Dear colleague,

The yttrium that reaches the SiO$_2$ interface through your 2 nm ZrO$_2$ film arrives with a delay that you can read off a plot of flatband shift against anneal time. Let the film be empty of yttrium at the start, hold its cap side at the concentration $C_0$, and let the SiO$_2$ interface capture every arriving ion. The dose per area at the interface then approaches the straight line

$$N_{\rm line}(t)=\frac{DC_0}{L}\,(t-t_L),\qquad t_L=\frac{L^2}{6D}.$$

Here $L$ is the film thickness and $D$ the diffusion coefficient. The lag $t_L$ is the time at which the extrapolated line crosses zero. It is not the moment of first arrival: the dose is positive before $t_L$ and joins the line from above. I derive this twice, by a sine series and by a weighted balance, and then set out what each one assumes.

## Conventions and the link to the flatband voltage

The coordinate $x$ runs from the cap face, $x=0$, to the SiO$_2$ interface, $x=L$. The flux $J=-D\,\partial C/\partial x$ is positive towards the SiO$_2$. The mobile concentration $C(x,t)$ obeys

$$\frac{\partial C}{\partial t}=D\frac{\partial^2 C}{\partial x^2},\qquad C(0,t)=C_0,\quad C(L,t)=0,\quad C(x,0)=0 \text{ for } x>0 .$$

The dose is $N(t)=\int_0^t J(L,t')\,dt'$, with the lower limit approached from positive times. It counts ions captured at the interface and leaves out those still in the film.

Each captured ion adds an effective dipole moment $p$ normal to the interface, with dielectric screening already included. I count $p$ as positive when it points towards the gate. A sheet of $N$ such dipoles per area raises the potential on its gate side by $pN/\varepsilon_0$, so

$$\Delta V_{\rm FB}(t)=\frac{p}{\varepsilon_0}\,N(t).$$

This takes $p$ as independent of $N$ up to a site density $N_s$. It also takes the yttrium in transit, together with its compensating charge, as locally neutral and without a net dipole, and all other charges and work functions in the stack as unchanged. Under these premises the shift inherits the lag of the dose.

## First derivation: sine series

The steady profile that satisfies both boundary conditions is $C_s(x)=C_0(1-x/L)$. Write $C=C_s+u$. The difference $u$ obeys the same diffusion equation, vanishes at both faces, and starts as $u(x,0)=-C_0(1-x/L)$.

Separation of variables gives modes $\sin(n\pi x/L)\,e^{-n^2t/\tau}$ with

$$\tau=\frac{L^2}{\pi^2D},\qquad n=1,2,3,\dots$$

The amplitudes follow from the starting profile:

$$b_n=-\frac{2C_0}{L}\int_0^L\left(1-\frac{x}{L}\right)\sin\frac{n\pi x}{L}\,dx=-\frac{2C_0}{n\pi},$$

because the integral equals $L/(n\pi)$. Hence

$$C(x,t)=C_0\left(1-\frac{x}{L}\right)-\frac{2C_0}{\pi}\sum_{n=1}^{\infty}\frac1n\sin\frac{n\pi x}{L}\,e^{-n^2t/\tau}.$$

For $t>0$ the exponentials allow differentiation term by term. At $x=L$ the derivative of the sine is $(n\pi/L)(-1)^n$, so the flux into the interface is

$$J(L,t)=\frac{DC_0}{L}\left[1+2\sum_{n=1}^{\infty}(-1)^n e^{-n^2t/\tau}\right].$$

Integrate from a small positive time to $t$, and then let that small time go to zero. The integrated series carries a factor $1/n^2$, so it converges uniformly and the limit can be taken term by term:

$$N(t)=\frac{DC_0}{L}\left[t+2\tau\sum_{n=1}^{\infty}\frac{(-1)^n}{n^2}\left(1-e^{-n^2t/\tau}\right)\right].$$

The constant part contains $\sum(-1)^n/n^2=-\pi^2/12$. It contributes $2\tau\,(-\pi^2/12)=-L^2/(6D)$, which is the lag. With $DC_0\tau/L=C_0L/\pi^2$, the full dose reads

$$N(t)=\frac{DC_0}{L}\left(t-\frac{L^2}{6D}\right)+r(t),\qquad r(t)=-\frac{2C_0L}{\pi^2}\sum_{n=1}^{\infty}\frac{(-1)^n}{n^2}e^{-n^2t/\tau}.$$

The terms of $r$ alternate in sign and shrink with $n$, and the first is positive. Therefore

$$0<r(t)<\frac{2C_0L}{\pi^2}\,e^{-t/\tau}.$$

The dose lies above the line and approaches it exponentially. At $t=3t_L$ the line has reached $C_0L/3$, and the ratio $r/N_{\rm line}$ is below $(6/\pi^2)e^{-\pi^2/2}$, which is less than 1 percent. At later times the bound on $r$ falls while the line rises, so the ratio stays below that value.

The splitting of the full dose into the straight line and the positive remainder $r(t)$ is plotted here, with time in units of $t_L$ and dose in units of $C_0L$, so that the curves hold for any fixed $D$, $C_0$ and $L$. The line crosses zero at $t_L$, where the full dose is already positive, and from about $3t_L$ onwards the two can hardly be told apart.

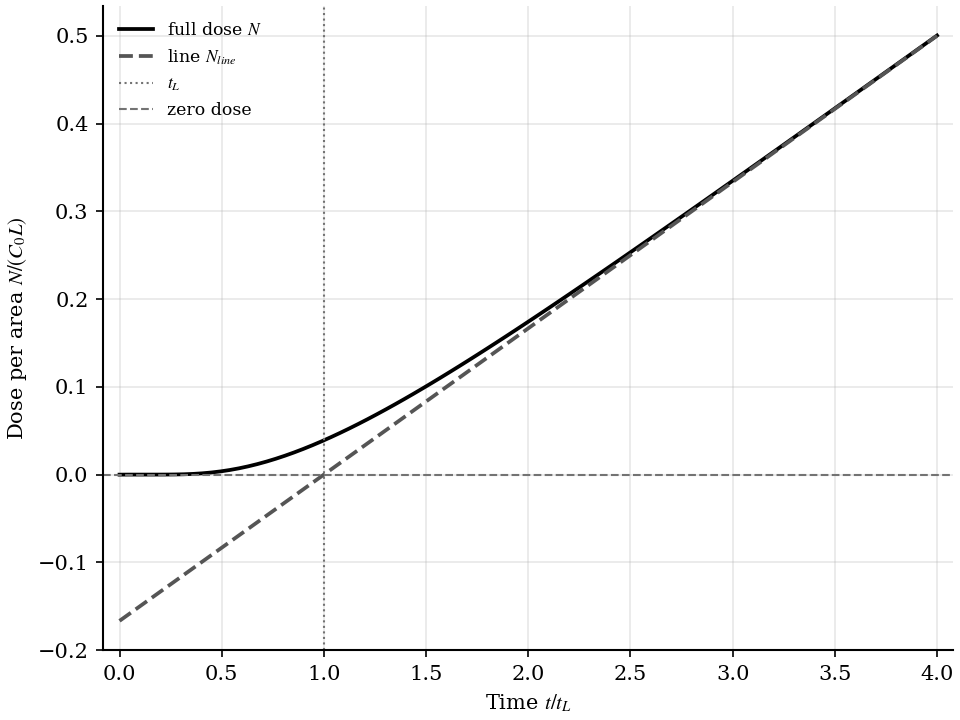

## Second derivation: a weighted balance

This route needs no solution of the time-dependent problem. Weight each mobile ion by its distance from the cap face, and follow the moment

$$m(t)=\int_0^L x\,C(x,t)\,dx .$$

Insert the diffusion equation and integrate by parts twice:

$$\frac{dm}{dt}=D\int_0^L x\,\frac{\partial^2C}{\partial x^2}\,dx
=DL\left.\frac{\partial C}{\partial x}\right|_{L}-D\,[C(L,t)-C(0,t)]
=-L\,J(L,t)+DC_0 .$$

The weight $x$ vanishes at the cap face, so the unknown flux there drops out. The film starts empty, so $m(0)=0$, and integration over time gives

$$N(t)=\frac{DC_0}{L}\,t-\frac1L\int_0^L x\,C(x,t)\,dx .$$

This holds at every time $t>0$. The first term is the dose that a steady flux would have delivered from the start. The second is the deficit due to filling the film.

Once the profile is steady, the deficit follows from one integral:

$$\frac1L\int_0^L x\,C_0\left(1-\frac{x}{L}\right)dx=\frac{C_0L}{6}.$$

Dividing this deficit by the steady flux $DC_0/L$ gives the delay $L^2/(6D)$.

It remains to show that the profile does become steady. Let $u=C-C_s$ as before, with $u=0$ at both faces. Then

$$\frac{d}{dt}\int_0^L u^2dx=-2D\int_0^L\left(\frac{\partial u}{\partial x}\right)^2dx\le-\frac{2\pi^2D}{L^2}\int_0^L u^2dx .$$

The last step is Wirtinger's inequality for functions that vanish at both ends. The initial value of $\int u^2dx$ is $C_0^2L/3$, and $\int_0^L x^2dx=L^3/3$. The Cauchy–Schwarz inequality then gives

$$\left|N(t)-N_{\rm line}(t)\right|=\frac1L\left|\int_0^L x\,u\,dx\right|\le\frac{C_0L}{3}\,e^{-\pi^2Dt/L^2}.$$

The right side tends to zero, which completes the derivation. Its prefactor is larger than the $2/\pi^2$ of the series because the inequality does not use the detailed shape of $u$.

## What each route assumes

**Both routes** assume one-dimensional diffusion with a $D$ that depends on neither position nor concentration, an empty film at the start, a fixed $C_0$, and a perfect sink at $x=L$. They also assume that no yttrium is trapped inside the film.

**The series route** also relies on the completeness of the sine functions on the interval and on term-by-term integration. In return it gives the whole transient, including the dose before $t_L$.

**The balance route** relies on integration by parts and on decay to a steady profile. It gives the line and a bound on the distance from it, but not the transient itself. Its advantage is that you can relax several premises in a few lines.

*Temperature ramps.* Let $D$ vary in time but stay uniform in $x$, with $C_0$ still fixed. Replace time by $\theta=\int_0^t D\,dt'$. The equation becomes $\partial C/\partial\theta=\partial^2C/\partial x^2$, and the late dose is

$$N=\frac{C_0}{L}\left(\theta-\frac{L^2}{6}\right).$$

If $D(t)$ is known for the ramp, plot the shift against $\theta$ instead of $t$.

*Reversible traps.* Suppose that trapped yttrium stays in local equilibrium with the mobile yttrium at a fixed ratio $K$. The inventory in the moment grows by the factor $1+K$, while the steady flux keeps its value $DC_0/L$. The lag becomes $(1+K)L^2/(6D)$, so what you extract from it is $D/(1+K)$.

*Slow capture.* Replace the perfect sink by $J(L,t)=k\,C(L,t)$ with a capture velocity $k$, and set $\lambda=D/k$. The boundary term $-D\,C(L,t)$ now survives in the balance:

$$\frac{dm}{dt}=DC_0-(L+\lambda)\,J(L,t).$$

The steady profile is $C_0[1-x/(L+\lambda)]$. Deviations from it vanish at $x=0$ and still decay exponentially, by the version of Wirtinger's inequality for one fixed end. The steady flux is $DC_0/(L+\lambda)$, and the lag is

$$t_L=\frac{1}{DC_0}\int_0^L x\,C_0\left(1-\frac{x}{L+\lambda}\right)dx=\frac{L^2}{6D}\,\frac{L+3\lambda}{L+\lambda}.$$

It rises from $L^2/(6D)$ for fast capture to $L^2/(2D)$ for slow capture. If you evaluate $L^2/(6t_L)$ without knowing $k$, the result lies between $D/3$ and $D$. Both limits scale as $L^2$, so the lag alone does not tell them apart. The slope does, at fixed $C_0$: it falls as $1/L$ when $\lambda\ll L$ and does not depend on $L$ when $\lambda\gg L$.

*Discrete planes.* In a film this thin you may doubt the continuum. Let the ions hop between planes $i=0,\dots,M$ of spacing $a=L/M$, with rate $\Gamma$ to each neighbour, so that $D=\Gamma a^2$. Plane 0 holds the fixed areal density $n_0=C_0a$, and plane $M$ is the sink. Summation by parts replaces integration by parts:

$$\frac{d}{dt}\sum_{i=1}^{M-1}i\,n_i=\Gamma n_0-M\,\Gamma n_{M-1},$$

where $\Gamma n_{M-1}$ is the flux into the sink. The hopping matrix with fixed end planes is symmetric and negative definite, so the densities relax to $n_i=n_0(1-i/M)$. With $\sum_{i=1}^{M-1} i(1-i/M)=(M^2-1)/6$ the lag becomes

$$t_L=\frac{M^2-1}{6\Gamma}=\frac{L^2}{6D}\left(1-\frac1{M^2}\right).$$

For an assumed $M=$ 8 the discrete lag is 1.6 percent shorter than the continuum one. The slope is unchanged.

## Numbers for a model film

I have no measured transport data for your stack, so the following values define a model film of your thickness:

- assumed diffusion coefficient $D=$ 10⁻¹⁵ cm²/s;
- assumed cap-side concentration $C_0=$ 10²⁰ cm⁻³;
- assumed site density $N_s=$ 2 × 10¹³ cm⁻²;
- assumed moment $p=e\,d$ with $d=$ 0.02 nm, where $e$ is the elementary charge.

The numbers below belong to this model and are no prediction for real yttrium in ZrO$_2$.

The lag is $t_L=$ 6.67 s and the slowest transient decays with $\tau=$ 4.05 s. The steady flux is 5.00 × 10¹¹ cm⁻² s⁻¹, which moves the flatband voltage by 1.81 mV/s. The table compares the line with the full dose from the series.

| Anneal time (s) | Line (cm⁻²) | Full dose (cm⁻²) | Shift from full dose (mV) |
|---|---|---|---|
| $t_L=$ 6.67 | 0 | 7.81 × 10¹¹ | 2.83 |
| $3t_L=$ 20 | 6.67 × 10¹² | 6.70 × 10¹² | 24.2 |
| 30 | 1.17 × 10¹³ | 1.17 × 10¹³ | 42.2 |

The linear regime ends when the sites are full. If every arriving ion finds a site until $N=N_s$, the line reaches saturation at

$$t_s=t_L+\frac{N_sL}{DC_0},$$

which is 46.7 s here. The dose lies above the line, so it saturates slightly earlier. A linear stretch beginning at $3t_L$ exists on the line if $t_s>3t_L$, that is, if

$$N_s>\frac{C_0L}{3}.$$

The diffusion coefficient has dropped out: a hotter anneal that changes $D$ but not $C_0$ or $N_s$ neither creates nor removes this window. In the model film the right side is 6.67 × 10¹² cm⁻², below the assumed $N_s$.

## Reading your data

Fit a straight line to the shifts measured between $3t_L$ and $t_s$. Since $t_L$ is not known beforehand, fit, compute $t_L$, discard points earlier than $3t_L$, and repeat until the selection stops changing. Let $S$ be the fitted slope in volts per second. Then

$$D=\frac{L^2}{6t_L},\qquad pC_0=\frac{6\varepsilon_0\,S\,t_L}{L}.$$

The second relation follows from $S=pDC_0/(\varepsilon_0L)$ on eliminating $D$. The plot gives the product $pC_0$; an independent measure of the dose or of $C_0$ would separate the two factors.

Measure each shift against a yttrium-free stack given the same anneal. A constant offset $V_0$ left in the data moves the zero crossing to $t_L-V_0/S$. In the model film an assumed offset of 5 mV moves it by 2.76 s, and the inferred $D$ comes out too large by a factor of 1.71.

If you compare with a chemical measurement, check what it counts. The steady film holds $\int_0^L C_s\,dx=C_0L/2$ of yttrium in transit. Film and interface together therefore contain, at late times,

$$N_{\rm total}(t)=\frac{DC_0}{L}\,(t-t_L)+\frac{C_0L}{2}=\frac{DC_0}{L}\left(t+\frac{L^2}{3D}\right).$$

This line has the same slope as the interface dose, but crosses zero at the negative time $-2t_L$. The total yttrium content thus runs ahead of its steady rate while the dipole shift runs behind, and the two zero crossings are separated by $3t_L=L^2/(2D)$. That separation gives you a second value of $D$ from the same set of anneals.